A bond vibrates in the model well $V=\tfrac12kx^2-gx^3+fx^4$, where $x$ is the stretch from the energy minimum and $f=5g^2$ in Rydberg units. Zero mean force gives, to leading order, $\langle x\rangle=3g\langle x^2\rangle_0/k$, with $\langle x^2\rangle_0$ taken from the harmonic well. The points are averages over the full wells: quantum for A, classical for B, C and D.

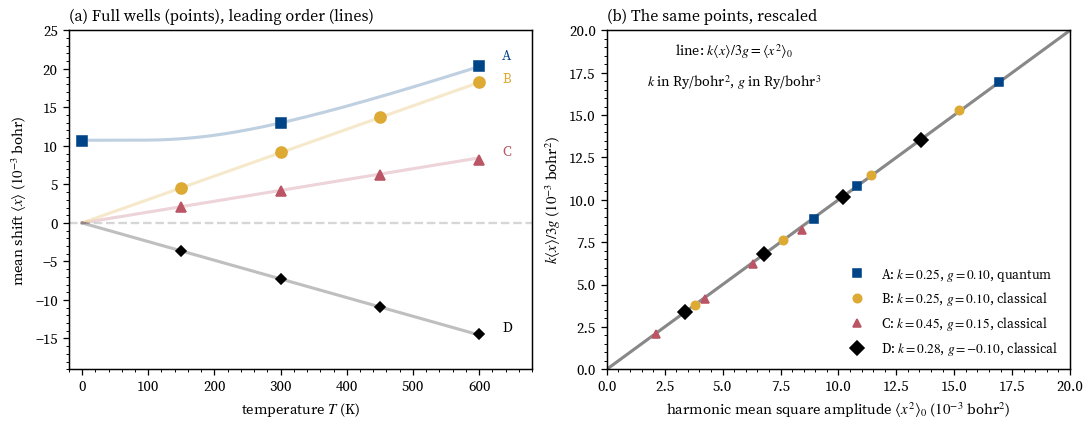

**1. C has a larger cubic coefficient than B. Why is its line in (a) less steep?**

Classically $\langle x^2\rangle_0=k_BT/k$, so the slope is $3gk_B/k^2$. Stiffness enters twice: it reduces the amplitude, and it resists the shift. From B to C the slope changes by $1.5/1.8^2\approx0.46$, which the heights at 600 K confirm.

**2. A and B share one well. How can you read A's vibrational quantum $\omega$ (in energy units) from (a)?**

Go horizontally from A's square at 0 K to line B. There the classical amplitude equals the zero-point amplitude: $k_BT/k=\omega/2k$. The temperature where you land is therefore $\omega/2k_B$. It is near 350 K, so $\omega/k_B\approx700$ K.

**3. Make the atoms of A four times heavier, leaving the well unchanged. Does the bond expand more or less between 0 and 600 K?**

More. The frequency halves, so the cold shift falls to half the height of A's first square. At 600 K only the quantum excess over B changes. Its leading term varies as $\omega^2$, so the gap of about 2 (in units of $10^{-3}$ bohr) shrinks to about 0.5. The cold end drops by about 5 and the hot end by only 1.5, so the expansion grows by nearly $4\times10^{-3}$ bohr. The heavier bond is shorter at both ends, yet expands more on heating.

**4. D's diamonds lie on the line in (b). Are the higher anharmonic corrections to D therefore small?**

Expand the Boltzmann factor one order further. The classical shift is multiplied by

$$1+\frac{45g^2k_BT}{k^3}-\frac{32fk_BT}{k^2}.$$

For D at 600 K, where $k_BT=0.0038$ Ry, each correction is about 8 %, but they have opposite signs and almost cancel. With $f=5g^2$, they cancel exactly at $k=45/160\approx0.28$ Ry/bohr², which is D's stiffness.

C tests this. Its corrections at 600 K are $+4.2\,\%$ and $-6.8\,\%$, so its last triangle should sit between 2 and 3 % low. Compare its centre with the line. Agreement with the leading-order law can thus come from balanced corrections as well as from weak ones.